Nuclear magnetic shielding of the Dirac hydrogen-like ion: comments beside the derivation

At "shielding": which energy is meant

A bare nuclear magnetic moment M parallel to a uniform field B has the energy −MB. A bound electron adds a term proportional to the same product. The shielding constant σ is defined by writing this term as +σMB. The two together are −M(1 − σ)B, so a positive σ means a weakened field at the nucleus. Equivalently, σ is the mixed derivative ∂²E/∂M∂B of the electronic energy at M = B = 0.

The premises are these.

(a) One electron, of mass m and charge −e with e > 0, obeys the Dirac equation in classical external fields.
(b) The nucleus is fixed at the origin and is a point charge Ze carrying a point dipole M.
(c) M and B point along z, and each is kept to first order. The unperturbed state is 1s.
(d) With α the fine-structure constant, ζ = Zα and γ = √(1 − ζ²), we require 1/2 < γ < 1, that is 0 < ζ < √3/2. Every Z from 1 to 83 meets this condition.

Electromagnetic quantities are those of the SI, and units are chosen so that ħ = m = c = 1. Then α = e²/(4πε₀) = e²μ₀/(4π), and the Bohr radius is 1/α. Since σ is a pure number, it needs no conversion at the end.

At "the perturbation": one operator serves for both fields

Write the position as r n, with n a unit vector. To keep the letters α and σ free, call the Pauli matrices τ and the Dirac matrices a. Each component of a has the corresponding τ in its two off-diagonal blocks, and β = diag(1, 1, −1, −1). The Hamiltonian is

H = H₀ + e a·A,  H₀ = a·p + β − ζ/r.  (1)

The vector potential is the sum of A_B = (Br/2) ẑ×n and A_M = (μ₀M/4π) (ẑ×n)/r². Both have the same direction at every point, so the two perturbations differ by a radial factor:

V_B = (eB/2) W,  V_M = (eμ₀M/4π) W/r³,  W = r a·(ẑ×n).  (2)

W commutes with the total angular momentum J_z. The two degenerate 1s states, with J_z = ±1/2, are therefore not mixed, and nondegenerate perturbation theory applies to each. We take J_z = +1/2.

At "the mixed derivative": where the factors go

Equation (1) is linear in A and contains no product MB. The whole shielding must come from the change of the wave function. Write the state in the field B as ψ₀ + (eB/2)ψ₁, where H₀ψ₀ = E₀ψ₀. The terms of first order in B give

(H₀ − E₀)ψ₁ = −(W − ⟨ψ₀|W|ψ₀⟩)ψ₀,  ⟨ψ₀|ψ₁⟩ = 0.  (3)

The real part of the side condition preserves the norm, and the imaginary part fixes the phase. To first order in M the energy changes by the expectation value of V_M in this state. The part linear in B is 2(eB/2)(eμ₀M/4π) Re⟨ψ₀|W/r³|ψ₁⟩, where the factor 2 collects the changes of bra and ket. Division by MB leaves

σ = α Re⟨ψ₀|W/r³|ψ₁⟩.  (4)

Placing the origin of A_B at the nucleus costs no generality. Another origin adds a gradient ∇Λ to A_B and multiplies the state by exp(−ieΛ). V_M contains no derivative, so this phase cancels in its expectation value.

At "separate the angles": the sign convention

Put s = τ·n, so that s² = 1. For a pair of real radial functions X = (P, Q) and a two-component function Ω of the angles, define the four-component spinor

[X; Ω] = (1/r) (PΩ, iQ sΩ),  (5)

with the upper half written first. With the dot denoting X₁·X₂ = P₁P₂ + Q₁Q₂, the scalar product factorises:

⟨[X₁; Ω₁]|[X₂; Ω₂]⟩ = ⟨Ω₁|Ω₂⟩ ∫ X₁·X₂ dr.  (6)

All radial integrals run from 0 to ∞. Let Ω satisfy τ·L Ω = −(κ + 1)Ω, with L the orbital angular momentum. Since s anticommutes with τ·L + 1, the function sΩ satisfies the same equation with −κ. The identity τ·p = −is(∂/∂r − τ·L/r) then gives H₀[X; Ω] = [h_κ X; Ω], where

h_κ (P, Q) = ( (1 − ζ/r)P + Q′ − κQ/r,  −P′ − κP/r − (1 + ζ/r)Q ).  (7)

A prime denotes d/dr.

At "the ground state": three moments suffice

The 1s state has κ = −1 and the constant angular function Ω_s = (1, 0)/√(4π). Define λ = ζ/(1 + γ). From ζ² = 1 − γ² follow

λ(1 + γ) = ζ,  λζ = 1 − γ,  1 + λ² = 2/(1 + γ),  λ + 1/λ = 2/ζ.  (8)

The state is ψ₀ = [X₀; Ω_s], with X₀ = (P₀, Q₀) and

P₀ = N r^γ exp(−ζr),  Q₀ = λP₀,  E₀ = γ.  (9)

To verify this, use P₀′/P₀ = γ/r − ζ in (7). The two components of (h₋₁ − γ)X₀, divided by P₀, are (1 − γ − λζ) + (λ(1 + γ) − ζ)/r and (ζ − λ(1 + γ)) + (1 − γ − λζ)/r. Both vanish by (8).

N normalises the radial density P₀² + Q₀², which is proportional to r^(2γ) exp(−2ζr). Averages over this density are ratios of gamma functions, ⟨r^k⟩ = Γ(2γ + 1 + k)/[(2ζ)^k Γ(2γ + 1)], provided 2γ + 1 + k > 0. We need

⟨r⟩ = (2γ + 1)/(2ζ),  ⟨1/r⟩ = ζ/γ,  ⟨1/r²⟩ = 2ζ²/[γ(2γ − 1)].  (10)

The last of these exists because of premise (d).

Let K exchange the members of a pair, K(P, Q) = (Q, P). By (8), 2P₀Q₀ = ζ(P₀² + Q₀²). For any pair of the form X = (P₀u, Q₀v) and any radial function f for which the integral exists, this gives

∫ f X·KX₀ dr = (ζ/2)⟨f (u + v)⟩.  (11)

At "two channels contribute": the weights 4/9 and 2/9

W exchanges the upper and lower halves of a spinor and multiplies each by r w, where w = τ·(ẑ×n). The vector ẑ×n is perpendicular to n, so w anticommutes with s. The product rule for Pauli matrices gives

T ≡ i w s = τ_z − n_z s.

The new upper half is iQ wsΩ = Q TΩ. The new lower half is P wΩ = iP sTΩ, because isT = −sws = w. Comparison with (5) shows that

W[X; Ω] = [rKX; TΩ].  (12)

The angular average of n_z s is τ_z/3. Splitting off this average gives

TΩ_s = (2/3)Ω_s + Ω_d,  Ω_d = (1/3 − n_z², −n_z(n_x + i n_y))/√(4π).  (13)

Both components of Ω_d are spherical harmonics with l = 2, so Ω_d is orthogonal to Ω_s. T is a component of a vector operator and cannot take j = 1/2 beyond j = 3/2, while l = 2 requires j ≥ 3/2. Hence j = 3/2, and τ·L has the eigenvalue j(j + 1) − l(l + 1) − 3/4 = −3. This means κ = 2.

Ω_d is left unnormalised. Its norm follows from T² = w² = 1 − n_z², whose angular average is 2/3:

⟨Ω_d|Ω_d⟩ = 2/3 − 4/9 = 2/9.

Equations (10) to (13) also give the first-order energy coefficient, ⟨ψ₀|W|ψ₀⟩ = (2/3)ρ, where

ρ = ∫ r X₀·KX₀ dr = ζ⟨r⟩ = γ + 1/2.

Now put ψ₁ = (2/3)[X_s; Ω_s] + [X_d; Ω_d]. Equation (3) separates into

(h₋₁ − γ)X_s = −(rK − ρ)X₀,  ∫ X₀·X_s dr = 0,  (14)

(h₂ − γ)X_d = −rKX₀.  (15)

In (4), let the Hermitian operator W/r³ act on ψ₀ and apply (6):

σ = α[(4/9)I_s + (2/9)I_d],  (16)

I_s = ∫ X_s·KX₀/r² dr,  I_d = ∫ X_d·KX₀/r² dr.

For J_z = −1/2 the coefficient 2/3 in (13) changes sign, and the remainder again has the squared norm 2/9. The coefficient enters (16) squared, so both 1s states have the same shielding.

At "solve the response equation": divide out the ground state

Insert X = (P₀u, Q₀v) into (7) and simplify with (8). The result is (h_κ − γ)X = (Q₀F, −P₀G), with

F = v′ + ζ(u − v) + [(γ − κ)v − (1 + γ)u]/r,
G = u′ − ζ(u − v) + [(γ + κ)u + (1 − γ)v]/r.  (17)

The exponential and the fractional power have disappeared. A source −fKX₀ requires F = −f and G = f. A source ρX₀ adds ρ/λ to F and −ρλ to G.

At "the s channel": a linear function solves it

For κ = −1 write D = u − v. Equation (14) becomes

v′ + ζD − (1 + γ)D/r = −r + ρ/λ,
u′ − ζD − (1 − γ)D/r = r − ρλ.

Subtract the first line from the second and use λ + 1/λ = 2/ζ:

D′ − 2ζD + 2γD/r = 2r − (2γ + 1)/ζ.

Substitution shows that D = −r/ζ satisfies this equation. With that D the terms in r cancel from the second line, which reduces to u′ = −λ(ρ + 1) = −λ(γ + 3/2). Thus

u = C − λ(γ + 3/2)r,  v = u + r/ζ.  (18)

The constant C multiplies X₀, which solves the homogeneous equation. The other homogeneous solution behaves as r^(−γ) at the origin and is not square integrable for γ > 1/2. So (18) is the general admissible solution.

The side condition in (14) fixes C. It reads ⟨u + λ²v⟩ = 0. Since λ²/(1 + λ²) = (1 − γ)/2, it is equivalent to ⟨u⟩ = −λ⟨r⟩/2. Comparison with the average of (18) gives

C = λ(γ + 1)⟨r⟩ = ζ⟨r⟩ = ρ.

With λ = (1 − γ)/ζ, the sum needed in (11) is

u + v = (2γ + 1) + (2γ² + γ − 2) r/ζ.

Take f = 1/r² and insert the moments (10):

I_s = (ζ/2) [ 2(2γ + 1)ζ²/(γ(2γ − 1)) + (2γ² + γ − 2)/γ ].

Over the common denominator γ(2γ − 1), the numerator in the bracket is 2(2γ + 1)(1 − γ²) + (2γ² + γ − 2)(2γ − 1). The cubic terms cancel and leave 4 − γ − 2γ². Therefore

I_s = ζ(4 − γ − 2γ²)/[2γ(2γ − 1)].  (19)

At "the d channel": why the same method stops

Equation (15) has a unique square-integrable solution. Indeed, in the Dirac–Coulomb spectrum the bound levels with κ = 2 begin at principal quantum number 3, above the 1s level, and the continua have |E| ≥ 1. The energy γ is thus outside the spectrum of h₂.

This solution does not have polynomial u and v. For κ = 2, the sum of the equations F = −r and G = r is

(u + v)′ + (u − v)/r = 0.

Suppose the highest power present were r^k with k ≥ 2. The terms in r^k of F = −r would make the two leading coefficients equal, and the sum equation would then make them zero. If instead u and v are linear, the sum equation makes their constant terms equal and removes the slope of u. The terms in 1/r of F = −r then remove the common constant, and the terms independent of r remove the slope of v, since γ ≠ 1. Nothing remains to match the source.

At "interchange the perturbations": the boundary term

What (16) needs is one integral over X_d. It can be obtained from an auxiliary pair Y driven by the nuclear dipole:

(h₂ − γ)Y = −KX₀/r².  (20)

For any two pairs, the terms of (7) without derivatives are symmetric and cancel in the difference

X₁·h_κX₂ − X₂·h_κX₁ = (P₁Q₂ − Q₁P₂)′.  (21)

Apply this to X_d and Y. If the bracket on the right vanishes at both ends, then

I_d = −∫ X_d·(h₂ − γ)Y dr = −∫ Y·(h₂ − γ)X_d dr = ∫ r Y·KX₀ dr.

We first find Y and then check the bracket. Write Y = (P₀u, Q₀v), with new functions u = b₁/r + b₀ and v = b₂/r + b₀. Equation (20) requires F = −1/r² and G = 1/r². The terms in 1/r² give

(γ − 3)b₂ − (1 + γ)b₁ = −1,
(1 − γ)b₂ + (1 + γ)b₁ = 1.

Their sum yields b₂ = 0, and then b₁ = 1/(1 + γ). The terms in 1/r give the same condition in both equations, ζ(b₁ − b₂) = 3b₀. No other powers occur. Hence

u = 1/[(1 + γ)r] + λ/3,  v = λ/3.  (22)

At large r, Y decays exponentially and X_d is bounded, so the bracket in (21) tends to zero. Near the origin the homogeneous solutions for κ = 2 behave as r^η and r^(−η), where η = √(4 − ζ²) lies between 1 and 2. Square integrability excludes the second. The source of (15) drives the higher power r^(γ + 2), so X_d is at most of order r^η. Y is of order r^(γ − 1). The bracket is therefore at most of order r^(η + γ − 1) and vanishes at the origin too.

The interchange is justified, and (11) with f = r gives

I_d = (ζ/2) [ 1/(1 + γ) + (2λ/3)⟨r⟩ ]
  = ζ [1 + (2γ + 1)/3]/[2(1 + γ)]
  = ζ(2 + γ)/[3(1 + γ)].  (23)

At "collecting terms": the closed form

Insert (19) and (23) into (16) and take out the factor αζ/3 = α²Z/3. What remains is S = (4I_s + 2I_d)/(3ζ). Since 4 − γ − 2γ² = 2(1 − γ/2 + ζ²), the result under premises (a) to (d) is

σ = (α²Z/3) S,
S = (2/3) [ (2 + γ)/(3(1 + γ)) + 2(1 − γ/2 + (Zα)²)/(γ(2γ − 1)) ].  (24)

The first term, including the factor 2/3, is the d-channel part S_d. The second is the s-channel part S_s. In partial fractions,

S = −4/9 + 2/[9(1 + γ)] − 8/(3γ) + 4/(2γ − 1).  (25)

At "the nonrelativistic limit": where the diamagnetic term went

The Pauli Hamiltonian contains (p + eA)²/2 and with it the cross term e²A_B·A_M = αMB(1 − n_z²)/(2r). Its term linear in B is (eB/2)(L_z + τ_z). The nonrelativistic 1s state is an eigenfunction of this term and has no first-order change. The shielding is then the average of the cross term, with ⟨1/r⟩ = ζ for the radial density proportional to r² exp(−2ζr). This is Lamb's value,

σ_L = (α/3)⟨1/r⟩ = α²Z/3.

In (24), γ → 1 gives S_s → 2/3 and S_d → 1/3, so σ/σ_L → 1. The Dirac theory recovers Lamb's value without any term in A².

The s channel shows how. The term r/ζ of v in (18) adds rP₀/(1 + γ) to the lower radial function, and by (11) it contributes ζ/(2γ) to I_s. As ζ → 0, this contribution alone supplies the leading value ζ/2 of (19). In this channel the diamagnetic term is the change that the field induces in the lower half of the spinor.

At "expanding in Zα": the coefficient 97/36

Put δ = 1 − γ. The three fractions in (25) become geometric series:

S = −4/9 + (1/9)(1 + δ/2 + δ²/4 + …) − (8/3)(1 + δ + δ² + …) + 4(1 + 2δ + 4δ² + …)
  = 1 + (97/18)δ + (481/36)δ² + …

With δ = ζ²/2 + ζ⁴/8 + …, this is

S = 1 + (97/36)(Zα)² + (289/72)(Zα)⁴ + …  (26)

The channels separately give S_s = 2/3 + (8/3)ζ² + … and S_d = 1/3 + ζ²/36 + …, so the s channel carries 96 of the 97 parts of the leading correction. Inserting the Dirac average ⟨1/r⟩ = ζ/γ into Lamb's formula would give the factor 1/γ = 1 + ζ²/2 + …, which accounts for the fraction 18/97 of that correction.

The sign of the correction holds throughout the range. From (25),

dS/dγ = −2/[9(1 + γ)²] + 8/(3γ²) − 8/(2γ − 1)².

Since 0 < 2γ − 1 < γ, the last term outweighs the positive one. S therefore rises as γ falls, and the Dirac shielding exceeds Lamb's value for every Z allowed by (d).

How far does the shielding rise above Lamb's value, and how well does the series follow it? The plot shows S from (24) against Z for the fixed point nucleus, together with the series (26) cut after its (Zα)² and (Zα)⁴ terms and the factor 1/γ from the Dirac average in Lamb's formula. All three approximations fall increasingly short as Z grows: at Z = 83 the closed form gives S = 3.09, the longer series 2.53, the shorter one 1.99, and 1/γ only 1.26.

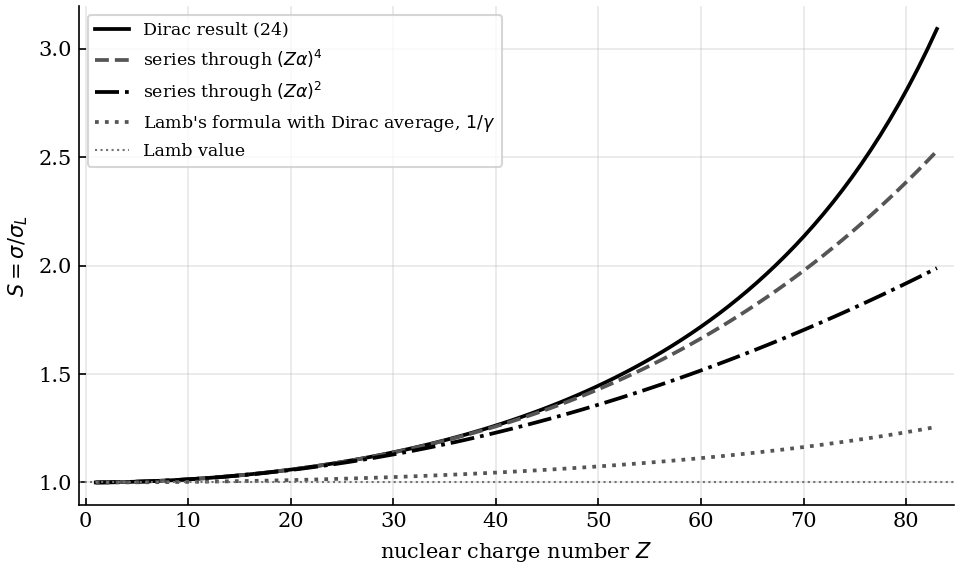

At "the pole": which integral diverges

As γ → 1/2, (25) grows as 4/(2γ − 1). The source is the constant C = ρ in (18), which describes a field-induced change in the amplitude of the ground state at the nucleus. Through (11) it contributes to S the amount

(4/3)ρ⟨1/r²⟩ = 4(2γ + 1)ζ²/[3γ(2γ − 1)].

At γ = 1/2, where ζ² = 3/4, the factor multiplying 1/(2γ − 1) equals 4. This term thus contains the whole pole.

The same average determines the first-order hyperfine energy, since ⟨ψ₀|W/r³|ψ₀⟩ = (2/3)ζ⟨1/r²⟩. Its integrand behaves as r^(2γ − 2) at the origin and is not integrable for γ ≤ 1/2. For such γ the expectation value of the point-dipole operator does not exist even at B = 0, and the finite values that (24) takes below γ = 1/2 are not shielding constants of this model. This is the reason for premise (d).

At "for hydrogen": the numbers

For Z = 1, with the fixed point nucleus of premise (b), ζ² = 5.3251 × 10⁻⁵ and 1 − γ = 2.6626 × 10⁻⁵. Equation (24) gives S − 1 = 1.4349 × 10⁻⁴. In parts per million (ppm), the shielding and its parts are:

Lamb value, α²/3: 17.75045 ppm
s channel, σ_L S_s: 11.83616 ppm
d channel, σ_L S_d: 5.91684 ppm
Dirac value, σ_L S: 17.75300 ppm

The term (97/36)α² of (26) is 1.4348 × 10⁻⁴. It leaves a remainder of 1.14 × 10⁻⁸ in S, and the next term, (289/72)α⁴ = 1.14 × 10⁻⁸, reproduces that remainder to better than one part in a thousand. The Dirac shielding of the hydrogen atom thus lies 0.00255 ppm above the Lamb value of 17.75 ppm.